# Finesse of an add-drop ring, from narrow lines to the point where the linewidth ceases to exist

An add-drop ring sends light from an input waveguide through a closed loop into a second waveguide, the drop port. Its finesse is the spacing of neighbouring drop resonances divided by their full width at half maximum. This guide derives the finesse without assuming narrow lines, and finds the condition under which a half-maximum width exists at all. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The loop carries one guided mode in one direction, and its response is linear. The add port receives no light.
2. Fields vary in time as $e^{-i\omega t}$, so forward propagation multiplies a field by a factor $e^{+i\beta z}$. Squared field magnitudes are powers.
3. Coupler $j$ (with $j=1$ at the input waveguide and $j=2$ at the drop waveguide) is lossless. It passes a field straight on with the real factor $t_j$ and transfers it across with the factor $i\kappa_j$, where $t_j^2+\kappa_j^2=1$ and $0<t_j<1$. The power coupling is $K_j=\kappa_j^2$.
4. The arc from coupler 1 to coupler 2 multiplies the field by $a_1e^{i\varphi_1}$, and the return arc multiplies it by $a_2e^{i\varphi_2}$. The round trip has the amplitude factor $a=a_1a_2$ with $0<a\le 1$, and the phase $\varphi=\varphi_1+\varphi_2$.
5. Over the spectral period considered, $t_j$, $\kappa_j$, $a_1$ and $a_2$ are constant, and $\varphi$ is linear in the optical frequency $\nu$.

Note that $t_j$ and $a$ are amplitude factors. A power coupling $K_j$ gives $t_j=\sqrt{1-K_j}$.

## Step 1: follow the field around the loop

Let $E_1$ be the loop field just after coupler 1, $E_2$ the field arriving at coupler 2, $E_3$ the loop field just after coupler 2, and $E_4$ the field arriving back at coupler 1. With input field $E_{\rm in}$, the premises give

$$E_1=i\kappa_1E_{\rm in}+t_1E_4,\qquad E_2=a_1e^{i\varphi_1}E_1,$$

$$E_3=t_2E_2,\qquad E_4=a_2e^{i\varphi_2}E_3.$$

**Predict.** Which combination of the coupler and loss factors multiplies a field that starts at $E_1$ and returns there after one circuit?

Substituting the last three relations into one another gives $E_4=t_2\,a\,e^{i\varphi}E_1$. Passing coupler 1 adds the factor $t_1$, so one circuit multiplies the field by $xe^{i\varphi}$ with

$$x=t_1t_2a,\qquad 0<x<1.$$

The first relation becomes $E_1=i\kappa_1E_{\rm in}+xe^{i\varphi}E_1$. Since $x<1$, the factor $1-xe^{i\varphi}$ cannot vanish, and

$$E_1=\frac{i\kappa_1E_{\rm in}}{1-xe^{i\varphi}}.$$

The drop field is $E_{\rm d}=i\kappa_2E_2$, hence

$$\frac{E_{\rm d}}{E_{\rm in}}=-\frac{\kappa_1\kappa_2\,a_1e^{i\varphi_1}}{1-xe^{i\varphi}}.$$

## Step 2: obtain the drop spectrum

The numerator has a magnitude that does not depend on frequency. The shape of the spectrum therefore comes from the denominator:

$$|1-xe^{i\varphi}|^2=1-2x\cos\varphi+x^2.$$

Insert $\cos\varphi=1-2\sin^2(\varphi/2)$ to get

$$|1-xe^{i\varphi}|^2=(1-x)^2+4x\sin^2\frac{\varphi}{2}.$$

The drop transmission is then

$$T(\varphi)=\frac{\kappa_1^2\kappa_2^2a_1^2}{(1-x)^2+4x\sin^2(\varphi/2)}.$$

**Predict.** At which phases is $T$ largest, and at which is it smallest?

The denominator is smallest where $\sin^2(\varphi/2)=0$, that is, at $\varphi=2\pi m$ with integer $m$. It is largest where $\sin^2(\varphi/2)=1$, halfway between these resonances. Thus

$$T_{\max}=\frac{\kappa_1^2\kappa_2^2a_1^2}{(1-x)^2},\qquad T_{\min}=\frac{\kappa_1^2\kappa_2^2a_1^2}{(1+x)^2}.$$

Dividing $T$ by its peak removes the prefactor. Define

$$s=\frac{1-x}{2\sqrt{x}},$$

so that $(1-x)^2=4xs^2$. The normalised spectrum takes the form

$$\frac{T(\varphi)}{T_{\max}}=\frac{s^2}{s^2+\sin^2(\varphi/2)}.$$

One positive number, $s$, fixes the whole line shape. Two rings with the same product $t_1t_2a$ have the same normalised drop spectrum, however that product is divided between coupling and loss.

## Step 3: locate the half-maximum points

Setting the normalised spectrum equal to $1/2$ gives $2s^2=s^2+\sin^2(\varphi/2)$, or

$$\sin^2\frac{\varphi}{2}=s^2.$$

**Predict.** Does this equation have a solution for every positive $s$?

It does not: the left side cannot exceed 1, so a real solution requires $s\le1$. Suppose this holds, and measure $\varphi$ from the resonance at zero. Between $\varphi=0$ and $\varphi=\pi$, the function $\sin^2(\varphi/2)$ rises strictly from 0 to 1. It therefore reaches $s^2$ once, at

$$\varphi_{\rm h}=2\arcsin s.$$

The spectrum is even in $\varphi$, so the matching point on the other side is $-\varphi_{\rm h}$. The full width at half maximum in phase is

$$\Delta\varphi=2\varphi_{\rm h}=4\arcsin s.$$

The factor 4 has two separate origins: the sine contains half the phase, and the line has two sides.

## Step 4: form the finesse

Neighbouring resonances are $2\pi$ apart in phase. Because $\varphi$ is linear in $\nu$, converting both the spacing and the width to frequency divides them by the same slope. Their ratio is unchanged:

$$\mathcal F=\frac{2\pi}{\Delta\varphi}=\frac{\pi}{2\arcsin s}.$$

In terms of the round-trip factor,

$$\boxed{\mathcal F=\frac{\pi}{2\arcsin\!\left(\dfrac{1-x}{2\sqrt{x}}\right)},\qquad x=t_1t_2a.}$$

No small-linewidth approximation has entered. The premises used are the five listed above, together with $s\le1$.

## Step 5: find the limit of existence

**Predict.** Turn $s\le1$ into a condition on $x$. Which root of the resulting quadratic matters?

Both $1-x$ and $2\sqrt{x}$ are positive, so squaring preserves the inequality:

$$(1-x)^2\le4x\quad\Longleftrightarrow\quad x^2-6x+1\le0.$$

The roots are $3\pm2\sqrt2$. The quadratic is nonpositive between them. The upper root exceeds 1 and sets no restriction on a passive ring, for which $x<1$. The condition is

$$x\ge x_{\rm c}=3-2\sqrt2=(\sqrt2-1)^2.$$

The spectrum gives an independent route to the same result. A half-maximum level is reached if and only if the floor lies at or below it:

$$\frac{T_{\min}}{T_{\max}}=\left(\frac{1-x}{1+x}\right)^2\le\frac12.$$

Taking the positive square root gives $\sqrt2(1-x)\le1+x$, and therefore

$$x\ge\frac{\sqrt2-1}{\sqrt2+1}=(\sqrt2-1)^2.$$

For $x<x_{\rm c}$ the drop transmission stays above half its peak at every phase. The resonances are still maxima, but they have no full width at half maximum, and a finesse defined through that width does not exist.

**Predict.** What is the finesse exactly at $x=x_{\rm c}$?

There $s=1$ and $\arcsin s=\pi/2$, so $\mathcal F=1$. The half-maximum points of neighbouring lines meet midway between the resonances, and the width equals the spacing.

To see what happens above the limit, differentiate $s$:

$$\frac{ds}{dx}=-\frac{1+x}{4x^{3/2}}<0.$$

As $x$ increases, $s$ falls, $\arcsin s$ falls, and $\mathcal F$ rises. The finesse thus starts at 1 for $x=x_{\rm c}$ and grows without bound as $x\to1$. Within this definition, a finesse below 1 cannot occur.

## Step 6: recover the narrow-line formula

When $x\to1$, the parameter $s$ tends to zero. The Taylor series of the inverse sine is

$$\arcsin s=s+\frac{s^3}{6}+\dots$$

Keeping its first term gives

$$\mathcal F_{\rm n}=\frac{\pi}{2s}=\frac{\pi\sqrt{x}}{1-x}.$$

**Predict.** Does $\mathcal F_{\rm n}$ lie above or below $\mathcal F$ when $0<s\le1$?

The ratio of the two is

$$\frac{\mathcal F_{\rm n}}{\mathcal F}=\frac{\arcsin s}{s}=1+\frac{s^2}{6}+\dots$$

The derivative of $\arcsin s$ is $1/\sqrt{1-s^2}$, which is greater than 1 for $0<s<1$. Hence $\arcsin s>s$, and the narrow-line formula overestimates the finesse. Its leading relative excess is

$$\frac{s^2}{6}=\frac{(1-x)^2}{24x}.$$

At the existence limit the ratio is $\pi/2$. The narrow-line formula returns $\pi/2$ there instead of 1. It also returns a positive number for $x<x_{\rm c}$, where there is no half-maximum width.

## Numerical illustration: a racetrack with 70 percent coupling

Consider a model silicon racetrack with a power coupling of 70 percent at each of its two couplers. It consists of two semicircles of radius 10 µm and two straight sections, each 20 µm long. The assumed round-trip amplitude factor is $a=$ 0.95, and the assumed group index is $n_g=$ 4.2. The couplers act at the midpoints of the two straights, and the loss is distributed uniformly, so $a_1=a_2=\sqrt a$.

**Predict.** Should $x$ be calculated with $1-K$ or with $(1-K)^2$?

Each coupler contributes an amplitude $t=\sqrt{1-K}$. Two of them contribute $t^2=1-K$, and

$$x=(1-K)a.$$

This gives $x=$ 0.285. The existence limit is $x_{\rm c}=$ 0.172, so the ring has a half-maximum width, with $x$ larger than the limit by a factor of 1.66.

The line-shape parameter is $s=$ 0.670. The half-maximum point lies 1.47 rad from resonance, and the finesse is

$\mathcal F=$ 2.14.

The narrow-line formula gives $\mathcal F_{\rm n}=$ 2.35, which is too high by 9.6 percent.

**From phase to frequency.** The loop length is $L=2\pi R+2L_{\rm s}$, where $R$ is the bend radius and $L_{\rm s}$ the length of one straight. It equals 103 µm. With a constant group index, the phase slope is $d\varphi/d\nu=2\pi n_gL/c$, where $c$ is the speed of light in vacuum. A phase change of $2\pi$ therefore corresponds to the spacing

$$\Delta\nu_{\rm FSR}=\frac{c}{n_gL}.$$

The spacing is 694 GHz. Dividing it by $\mathcal F$ gives a full width at half maximum of 324 GHz.

**Peak and floor.** With $a_1^2=a$ and equal couplers, the extreme drop transmissions are

$$T_{\max}=\frac{K^2a}{(1-x)^2},\qquad T_{\min}=\frac{K^2a}{(1+x)^2}.$$

They are 0.911 and 0.282. Their ratio is 0.310, below $1/2$, as the existence of the width requires.

**Distance to the limit.** Hold $a$ fixed and raise both couplings together. Setting $(1-K_{\rm c})a=x_{\rm c}$ gives

$$K_{\rm c}=1-\frac{x_{\rm c}}{a}.$$

For this model the limit is at a coupling of 81.9 percent. Alternatively, hold the coupling at 70 percent and increase the loss. The width then disappears once the round-trip amplitude factor falls below $x_{\rm c}/(1-K)=$ 0.572. Both routes end at the same value of $x$, and on reaching it both give a finesse of 1.

How does the half-maximum width disappear as the couplings are raised? The normalised drop spectrum is plotted across two resonances for three values of the common coupling $K$, with $a=$ 0.95 held fixed. At 70 percent the curve crosses half maximum on both sides of each peak, at $K_{\rm c}$ it only touches that level midway between the peaks, and at the largest coupling it stays above it everywhere, although the peaks remain.

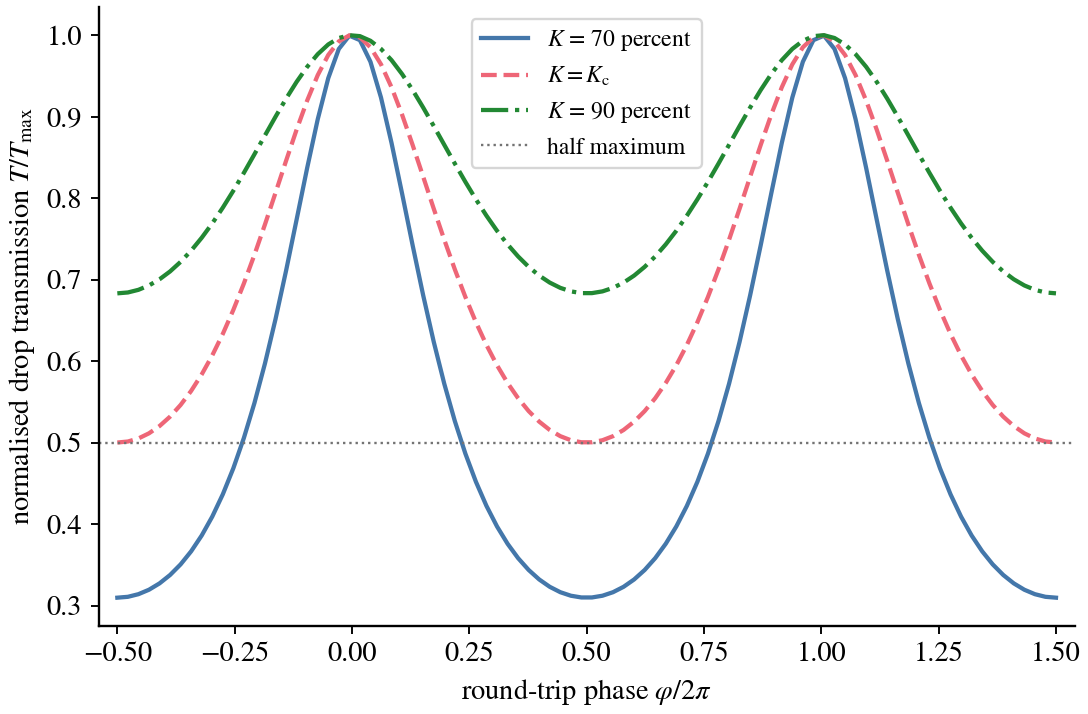

